Dear colleague,

The porosity $p$ and the permittivity $k_m$ of the solid confine the permittivity $k_{\rm eff}$ of an isotropic porous film to the interval

$$1+\frac{1-p}{\dfrac{1}{k_m-1}+\dfrac p3}\;\le\;k_{\rm eff}\;\le\;k_m-\frac{p}{\dfrac{1}{k_m-1}-\dfrac{1-p}{3k_m}} .$$

These are the Hashin-Shtrikman bounds. I derive them below from an energy minimum, and then construct two pore structures that sit on the two ends, so that neither end can be moved inward without further knowledge of the structure.

## 1. Premises and conventions

All permittivities are relative to vacuum, and I write $\mathbf D$ for the displacement divided by $\varepsilon_0$. The premises are these.

1. The film consists of a solid with real, scalar permittivity $k_m>1$ and of empty pores with permittivity 1. The pores fill the volume fraction $p$, with $0<p<1$.
2. The response is linear and local, and the fields are quasi-static: $\nabla\times\mathbf E=0$ and $\nabla\cdot\mathbf D=0$ with $\mathbf D=k(\mathbf x)\mathbf E$. There is no free charge.
3. The interior of the film is represented by a periodic cell, whose pore arrangement may be as complicated as you like. Angle brackets denote the average over this cell.
4. The film is isotropic in the sense that its effective permittivity tensor is a multiple of the unit tensor.

Let $\mathbf E_0$ be the mean field. A field is called admissible if it has the form $\mathbf E=\mathbf E_0-\nabla\varphi$ with $\varphi$ periodic and $\langle|\nabla\varphi|^2\rangle$ finite. The actual field is the admissible field that satisfies

$$\langle k\,\mathbf E\cdot\nabla\psi\rangle=0\quad\text{for every periodic }\psi, \qquad (1)$$

which is $\nabla\cdot\mathbf D=0$ after integration by parts. Since $k$ lies between two positive constants, the Lax-Milgram theorem guarantees one such field. It depends linearly on $\mathbf E_0$, so the equation $\langle k\mathbf E\rangle=\mathsf K\mathbf E_0$ defines the effective tensor $\mathsf K$. Premise 4 reads $\mathsf K=k_{\rm eff}\mathsf I$.

## 2. The effective permittivity as a minimum

Let $\mathbf E$ be the actual field and $\mathbf E'=\mathbf E-\nabla\psi$ any other admissible field. Expanding the square and using (1) gives

$$\langle k|\mathbf E'|^2\rangle=\langle k|\mathbf E|^2\rangle+\langle k|\nabla\psi|^2\rangle\ \ge\ \langle k|\mathbf E|^2\rangle .$$

The actual field therefore minimises $\langle k|\mathbf E|^2\rangle$. The minimum value follows from (1) with $\psi=\varphi$:

$$\langle k|\mathbf E|^2\rangle=\langle k\mathbf E\rangle\cdot\mathbf E_0-\langle k\mathbf E\cdot\nabla\varphi\rangle=\mathbf E_0\cdot\mathsf K\mathbf E_0 .$$

Hence

$$\mathbf E_0\cdot\mathsf K\mathbf E_0=\min_{\mathbf E\ \text{admissible}}\langle k|\mathbf E|^2\rangle . \qquad (2)$$

The difficulty in (2) is the position-dependent $k$. The plan is to replace it by a constant $c$ plus a source field $\boldsymbol\tau$ that we may choose freely, because the problem with constant $c$ can be solved mode by mode.

## 3. The problem with constant permittivity

Take a constant $c>0$ and a real, periodic, square-integrable vector field $\boldsymbol\tau$. Write $\mathbf e=-\nabla\varphi$ for the fluctuating part of an admissible field. We need the minimum of $\langle c|\mathbf e|^2+2\boldsymbol\tau\cdot\mathbf e\rangle$ over all such $\mathbf e$.

Expand in Fourier series with wavevectors $\mathbf q$ of the cell, and let $\hat{\mathbf q}=\mathbf q/|\mathbf q|$. A gradient has coefficients parallel to $\mathbf q$, and its coefficient at $\mathbf q=0$ vanishes, so $\mathbf e_{\mathbf q}=a_{\mathbf q}\hat{\mathbf q}$. With $s_{\mathbf q}=\hat{\mathbf q}\cdot\boldsymbol\tau_{\mathbf q}$, Parseval's theorem and completion of the square give

$$\langle c|\mathbf e|^2+2\boldsymbol\tau\cdot\mathbf e\rangle=\sum_{\mathbf q\ne0}\left[c\left|a_{\mathbf q}+\frac{s_{\mathbf q}}{c}\right|^2-\frac{|s_{\mathbf q}|^2}{c}\right].$$

The choice $a_{\mathbf q}=-s_{\mathbf q}/c$ makes the first term vanish in every mode, and it belongs to a real field because $\boldsymbol\tau$ is real. Therefore

$$\min_{\mathbf e}\langle c|\mathbf e|^2+2\boldsymbol\tau\cdot\mathbf e\rangle=-\frac{S}{c},\qquad S=\sum_{\mathbf q\neq0}|\hat{\mathbf q}\cdot\boldsymbol\tau_{\mathbf q}|^2 . \qquad (3)$$

**The sum over three directions.** Let $\theta(\mathbf x)$ be the indicator of one phase, equal to 1 inside it and 0 outside, and let $f=\langle\theta\rangle$ be its volume fraction. Choose $\boldsymbol\tau=t\,\theta\,\mathbf u_i$, where $t$ is a real number and $\mathbf u_1,\mathbf u_2,\mathbf u_3$ are the Cartesian unit vectors. Then $S_i=t^2\sum_{\mathbf q\ne0}|\theta_{\mathbf q}|^2\hat q_i^2$. Because $\hat q_1^2+\hat q_2^2+\hat q_3^2=1$,

$$S_1+S_2+S_3=t^2\sum_{\mathbf q\ne0}|\theta_{\mathbf q}|^2=t^2\left(\langle\theta^2\rangle-\langle\theta\rangle^2\right)=t^2f(1-f). \qquad (4)$$

The last step uses $\theta^2=\theta$. The details of the pore arrangement have dropped out, and the volume fraction remains. This is the origin of the factor 3 in the bounds. For both phases $f(1-f)=p(1-p)$.

## 4. Lower bound

Compare the film with vacuum, $c=1$. Let $\boldsymbol\tau$ vanish in the pores. In the solid, the square

$$\left|\sqrt{k_m-1}\,\mathbf E-\frac{\boldsymbol\tau}{\sqrt{k_m-1}}\right|^2\ge0$$

gives $(k_m-1)|\mathbf E|^2\ge2\boldsymbol\tau\cdot\mathbf E-|\boldsymbol\tau|^2/(k_m-1)$. In the pores $(k-1)|\mathbf E|^2$ and the terms with $\boldsymbol\tau$ are all zero. So for every admissible field

$$\langle k|\mathbf E|^2\rangle\ \ge\ \left\langle|\mathbf E|^2+2\boldsymbol\tau\cdot\mathbf E-\frac{|\boldsymbol\tau|^2}{k_m-1}\right\rangle .$$

The left side at the actual field is $\mathbf E_0\cdot\mathsf K\mathbf E_0$ by (2). The right side is at least its own minimum over admissible fields. Insert $\mathbf E=\mathbf E_0+\mathbf e$, note that $\langle\mathbf e\rangle=0$, and use (3) with $c=1$:

$$\mathbf E_0\cdot\mathsf K\mathbf E_0\ \ge\ |\mathbf E_0|^2+2\langle\boldsymbol\tau\rangle\cdot\mathbf E_0-\frac{\langle|\boldsymbol\tau|^2\rangle}{k_m-1}-S . \qquad (5)$$

Now set $\mathbf E_0=\mathbf u_i$ and $\boldsymbol\tau=t\,\theta\,\mathbf u_i$, with $\theta$ the indicator of the solid, so that $f=1-p$. Add the three inequalities for $i=1,2,3$, use (4), and divide by 3. With $\mathsf K=k_{\rm eff}\mathsf I$,

$$k_{\rm eff}\ \ge\ 1+2(1-p)t-(1-p)\,\alpha\,t^2,\qquad \alpha=\frac1{k_m-1}+\frac p3 . \qquad (6)$$

This holds for every real $t$. Since $\alpha>0$, the right side is largest where its derivative $2(1-p)(1-\alpha t)$ vanishes, at $t=1/\alpha$. Its value there is

$$k_{\rm eff}\ \ge\ k_L=1+\frac{1-p}{\alpha}. \qquad (7)$$

## 5. Upper bound

Now compare the film with the solid, $c=k_m$, and let $\boldsymbol\tau$ vanish in the solid. In the pores, the square

$$\left|\sqrt{k_m-1}\,\mathbf E+\frac{\boldsymbol\tau}{\sqrt{k_m-1}}\right|^2\ge0$$

gives $-(k_m-1)|\mathbf E|^2\le2\boldsymbol\tau\cdot\mathbf E+|\boldsymbol\tau|^2/(k_m-1)$. The left side is $(k-k_m)|\mathbf E|^2$ in the pores, and in the solid this quantity is zero. So for every admissible field

$$\langle k|\mathbf E|^2\rangle\ \le\ \left\langle k_m|\mathbf E|^2+2\boldsymbol\tau\cdot\mathbf E+\frac{|\boldsymbol\tau|^2}{k_m-1}\right\rangle .$$

By (2), $\mathbf E_0\cdot\mathsf K\mathbf E_0$ does not exceed the left side for any admissible field. We may therefore insert the field that makes the right side smallest. Equation (3) with $c=k_m$ yields

$$\mathbf E_0\cdot\mathsf K\mathbf E_0\ \le\ k_m|\mathbf E_0|^2+2\langle\boldsymbol\tau\rangle\cdot\mathbf E_0+\frac{\langle|\boldsymbol\tau|^2\rangle}{k_m-1}-\frac{S}{k_m}. \qquad (8)$$

Take $\theta$ as the indicator of the pores, $f=p$, and repeat the sum over three directions:

$$k_{\rm eff}\ \le\ k_m+2pt+p\,\gamma\,t^2,\qquad\gamma=\frac1{k_m-1}-\frac{1-p}{3k_m}. \qquad (9)$$

The coefficient $\gamma$ is positive, because $1/(k_m-1)>1/k_m>(1-p)/(3k_m)$. The right side is smallest at $t=-1/\gamma$, which gives

$$k_{\rm eff}\ \le\ k_U=k_m-\frac p\gamma . \qquad (10)$$

Equations (7) and (10) are the stated bounds.

## 6. Structures that attain the bounds

**One coated sphere.** Consider a core of radius $a$ and permittivity $k_c$ inside a shell of outer radius $b$ and permittivity $k_s\neq k_c$. Let $f=(a/b)^3$ be the core's share of the volume. I ask for which surrounding permittivity $k_*$ the sphere leaves a uniform outside field $\mathbf E_0$ undisturbed. With the polar axis along $\mathbf E_0$, the potentials are

- core: $-Ar\cos\vartheta$,
- shell: $-(Br+C/r^2)\cos\vartheta$,
- outside: $-E_0r\cos\vartheta$.

Each satisfies Laplace's equation. Continuity of the potential and of the normal displacement requires

$$A=B+\frac C{a^3},\qquad k_cA=k_s\left(B-\frac{2C}{a^3}\right),$$

$$B+\frac C{b^3}=E_0,\qquad k_s\left(B-\frac{2C}{b^3}\right)=k_*E_0 .$$

Eliminating $A$ from the first pair gives $C/a^3=-\beta B$ with $\beta=(k_c-k_s)/(k_c+2k_s)$, hence $C/b^3=-f\beta B$. The second pair becomes $B(1-f\beta)=E_0$ and $k_sB(1+2f\beta)=k_*E_0$. Since $\beta<1$ and $f<1$, we may divide:

$$k_*=k_s\,\frac{1+2f\beta}{1-f\beta}=k_s+\frac{3k_sf\beta}{1-f\beta}=k_s+\frac{f}{\dfrac1{3k_s\beta}-\dfrac f{3k_s}} .$$

Moreover

$$\frac1{3k_s\beta}=\frac{k_c+2k_s}{3k_s(k_c-k_s)}=\frac1{k_c-k_s}+\frac1{3k_s},$$

so that

$$k_*=k_s+\frac{f}{\dfrac1{k_c-k_s}+\dfrac{1-f}{3k_s}} . \qquad (11)$$

**The assembly.** By Vitali's covering theorem the cell can be filled, up to a set of zero volume, with countably many disjoint balls. Turn each ball into a scaled copy of the coated sphere, with the same $f$, and use in each ball the scaled field just found. On the surface of every ball the potential equals that of the uniform field. The deviations from the uniform potential thus vanish on each surface, and the fields are bounded by one common multiple of $E_0$. Together they form an admissible field.

It remains to check (1). Inside a ball $\mathcal B$ the displacement is free of divergence, and at the surface its normal component is $k_*\mathbf E_0\cdot\mathbf n$. For smooth $\psi$, Gauss's theorem applied twice gives

$$\int_{\mathcal B}k\mathbf E\cdot\nabla\psi\,dV=\oint_{\partial\mathcal B}\psi\,k_*\mathbf E_0\cdot\mathbf n\,dS=\int_{\mathcal B}k_*\mathbf E_0\cdot\nabla\psi\,dV . \qquad (12)$$

Summed over all balls, the right side is the cell integral of $k_*\mathbf E_0\cdot\nabla\psi$, which is zero for periodic $\psi$. Smooth functions are dense in the admissible ones, so (1) holds. Setting $\psi$ equal to each Cartesian coordinate in (12) gives $\int_{\mathcal B}k\mathbf E\,dV=k_*\mathbf E_0|\mathcal B|$, where $|\mathcal B|$ is the volume of the ball. Summing again, $\langle k\mathbf E\rangle=k_*\mathbf E_0$ for every direction of $\mathbf E_0$. The assembly is isotropic with $k_{\rm eff}=k_*$.

Two choices finish the argument:

- Pore as core, solid as shell: $k_c=1$, $k_s=k_m$, $f=p$. Equation (11) becomes $k_U$.
- Solid as core, empty shell: $k_c=k_m$, $k_s=1$, $f=1-p$. Equation (11) becomes $k_L$.

The upper end thus belongs to closed pores in a connected solid, and the lower end to solid grains separated by empty space. The lower structure is a solution of the electrostatic problem; mechanical support of the grains is not among the premises.

## 7. What isotropy contributes

Put $d=k_m-1$. Bringing (7) and (10) to a common denominator gives the width of the interval,

$$k_U-k_L=\frac{2p(1-p)\,d^3}{(3+pd)\,(3+2d+pd)} . \qquad (13)$$

The width is of third order in $d$. Both bounds, and $k_{\rm eff}$ between them, therefore share the expansion $1+(1-p)d-\tfrac13p(1-p)d^2$ through second order. At fixed porosity, the pore arrangement of an isotropic film enters from the third order on.

Without premise 4 we can still use (5) and (8) for a single direction. Each term of $S_i$ carries a factor $\hat q_i^2$ between 0 and 1, so $0\le S_i\le t^2p(1-p)$. Taking the upper limit of $S_i$ in (5) replaces $p/3$ by $p$ in $\alpha$. Taking the lower limit in (8) removes the second term of $\gamma$. The result for any direction $i$ is

$$\left(p+\frac{1-p}{k_m}\right)^{-1}\le\ K_{ii}\ \le\ p+(1-p)k_m . \qquad (14)$$

These are the series and parallel values of a layered film. The sum over directions in Sections 4 and 5 used isotropy at its last step, so $k_L$ and $k_U$ also bound the mean $(K_{11}+K_{22}+K_{33})/3$ of an anisotropic film.

## 8. Illustration: a model porous polyarylene

Take a model film of the polyarylene kind, with an assumed solid permittivity $k_m=$ 2.65 and a porosity $p=$ 0.4. The numbers below are those of the model. The two coefficients are $\alpha=$ 0.7394 and $\gamma=$ 0.5306, and the bounds follow from (7), (10) and (14):

| Knowledge of the structure | Lower bound | Upper bound |
|---|---|---|
| porosity alone, one direction | 1.596 | 1.990 |
| porosity and isotropy | 1.811 | 1.896 |

The isotropic interval has a width of 0.0846, in agreement with (13), and the interval without isotropy is wider by a factor of 4.7. If you quote the midpoint 1.854 for this model film, then rearranging its pores at fixed porosity and isotropy can shift the true value from it by at most 0.042. A permittivity below 1.811 would require a larger porosity, a solid of lower permittivity, or the failure of another premise of Section 1.

The sum over three directions, which brings in isotropy, narrows the interval (14) to the one between $k_L$ and $k_U$. The figure shows these four bounds against the porosity for a fixed solid permittivity $k_m=$ 2.65, with the model film at $p=$ 0.4 marked by the vertical line. The isotropic pair lies inside the other pair at every intermediate porosity, and all four curves meet at the two ends, where only one phase is left.

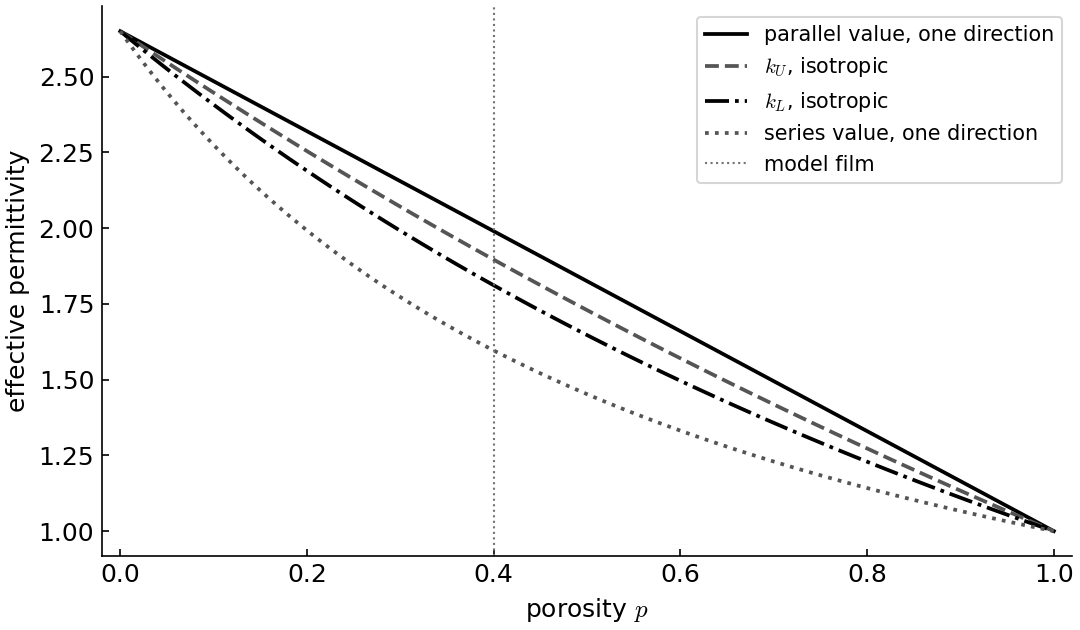

